## Appendix. Limits and scaling of dipole sums

### Sum rules

Take $N$ nonrelativistic electrons in a nondegenerate spherical ground state around a fixed point charge $Z$, using the dipole approximation and atomic units. With total position $\mathbf R$, total momentum $\mathbf P$ and excitation energies $\omega_n$, define

$$S(k)=\sum_n f_n\omega_n^k,\qquad f_n=2\omega_n|\langle n|R_x|0\rangle|^2,$$

continuum included. Its dimension is (energy)$^k$. Since $[H,R_x]=-iP_x$, closure gives

$$S(-1)=\tfrac23\langle R^2\rangle,\qquad S(0)=\langle[R_x,[H,R_x]]\rangle=N,$$

$$S(1)=\tfrac23\langle P^2\rangle,\qquad S(2)=\langle[P_x,[H,P_x]]\rangle=\tfrac{4\pi Z}{3}\rho(0).$$

Electron repulsion commutes with $\mathbf P$, while $\nabla^2(-Z/r)=4\pi Z\delta(\mathbf r)$ introduces the density $\rho$, normalised to $N$.

### Nuclear charge

Measuring lengths in units of $1/Z$ gives

$$H=Z^2\Big[\sum_i h_i+\frac1Z\sum_{i<j}\frac1{r_{ij}}\Big],\qquad h=-\tfrac12\nabla^2-\frac1r.$$

For $N\le2$ and $Z\to\infty$, therefore, $S(k)\simeq NZ^{2k}s_k$, where $s_k$ belongs to hydrogen. Its ground state $\phi=e^{-r}/\sqrt\pi$ yields $s_{-1},\dots,s_2=2,1,\tfrac23,\tfrac43$. Solving $(h+\tfrac12)\chi=x\phi$ gives $\chi=x(1+r/2)\phi$ and $s_{-2}=2\langle x\phi|\chi\rangle=\tfrac92$.

For $N=2$, the $1/Z$ density correction follows from projecting the first-order wavefunction onto $\phi(r_2)$. This projection, $g\phi$, obeys

$$(h+\tfrac12)g\phi=(\tfrac58-v)\phi,\qquad v=\frac1r-\Big(1+\frac1r\Big)e^{-2r},$$

where $v$ is the other electron's potential, $\langle v\rangle=\tfrac58$ and $\langle g\rangle=0$. The regular solution has

$$g'=\frac58-\frac3{8r}-\frac3{16r^2}+\Big(\frac12+\frac3{4r}+\frac3{16r^2}\Big)e^{-2r}.$$

Integrating $\langle g\rangle=0$ by parts gives $g(0)=-\int_0^\infty g'(1+2r+2r^2)e^{-2r}dr$. The density acquires the factor $1+2g/Z$, so

$$S(2)=\tfrac83Z^4\Big[1-\frac cZ+O(Z^{-2})\Big],\qquad c=-2g(0)=\tfrac{19}{16}-\tfrac34\ln2.$$

The two terms cross at $Z=c=0.668$; for smaller charges the truncation violates $S(2)>0$.

### Order and cutoff

In the hydrogenic limit put $I=Z^2/2$ and $u=\omega/I$. Per electron, the known Coulomb spectrum has lines at $u=1-n^{-2}$, $n\ge2$, and a continuum at $u>1$:

$$f_n=\frac{256\,n^5}{3(n^2-1)^4}\Big(\frac{n-1}{n+1}\Big)^{2n},\qquad \frac{df}{du}=\frac{128}{3u^4}\,\frac{e^{-4\eta\operatorname{arccot}\eta}}{1-e^{-2\pi\eta}},$$

with $\eta=(u-1)^{-1/2}$. Expanding at large and small $\eta$ gives

$$\frac{df}{du}\simeq\begin{cases}\frac{128}{3e^4}\big[1-\frac83(u-1)\big],&u\to1,\\[4pt] \frac{64}{3\pi}u^{-7/2}\big[1-\pi u^{-1/2}\big],&u\to\infty.\end{cases}$$

The corrections match the leading terms at $u=11/8$ and $u=\pi^2$, respectively.

As $k\to-\infty$, the lowest lines dominate:

$$S(k)\simeq Nf_2\Big(\frac{3I}4\Big)^k\Big[1+\frac{f_3}{f_2}\Big(\frac{32}{27}\Big)^k\Big].$$

The first line's share crosses one half between $k=-1$ (0.555) and $k=0$ (0.416).

Data ending at $\omega=UI$, with $U\gg1$, miss the fraction

$$F_k=\frac{1}{2^ks_k}\int_U^\infty u^k\,df\simeq\frac{64}{3\pi\,2^ks_k}\Big[\frac{U^{k-5/2}}{5/2-k}-\frac{\pi U^{k-3}}{3-k}\Big].$$

The integral diverges for $k\ge5/2$; as $k\to5/2$ from below, $S(k)=NI^k\,64/[3\pi(5/2-k)]+O(1)$. For $k=2$, $F_2\simeq8/(\pi\sqrt U)-4/U$.

Compared with the hydrogenic $F_2$ from the unexpanded continuum, the leading term $8/(\pi\sqrt U)$ is too large and the two-term form too small, though both approach it as the cutoff $U$ grows. The full result falls steadily, whereas the two-term form has a spurious maximum at $U=\pi^2$ and is useful only well above it. At the Li⁺ cutoff used below, $U=8.17$, one and two terms give 0.891 and 0.401, against the full value 0.567.

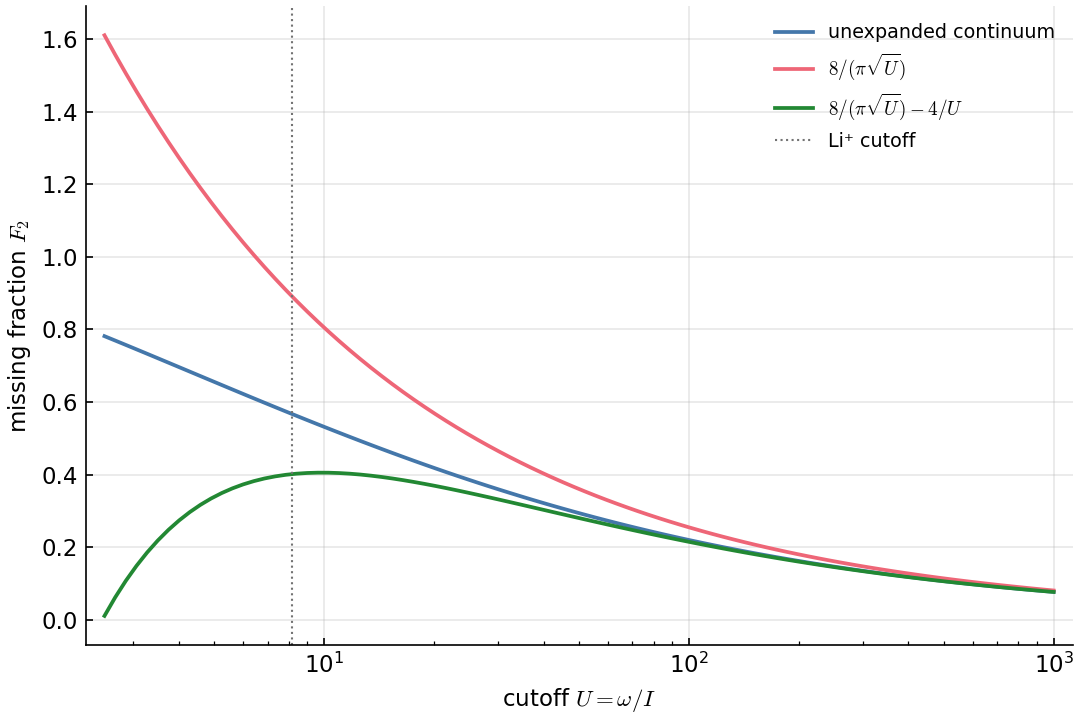

### Consistency test for Li⁺

Assume the hydrogenic spectrum as a model, with $N=2$, $Z=3$ and hence $I=122$ eV. A cutoff of 1000 eV means $U=8.17$, below $\pi^2$, so we integrate the unexpanded continuum numerically.

| $k$ | Model $S(k)$ (a.u.) | Missing fraction $F_k$ |
|---|---|---|
| −2 | 0.111 | 4.55 × 10⁻⁵ |
| −1 | 0.444 | 5.50 × 10⁻⁴ |
| 0 | 2 | 0.00653 |
| 1 | 12 | 0.0722 |
| 2 | 216 | 0.567 |

Half of the model's $S(2)$ lies above 1470 eV.

The $1/Z$ correction lowers $S(2)$ to 168 a.u. Combining this total with the zeroth-order $F_2$ predicts 72.7 a.u. below the cutoff. A made-up data set giving 160 a.u. over that range respects the bound set by the total, yet exceeds the predicted partial sum by a factor of 2.2: it is inconsistent with this model.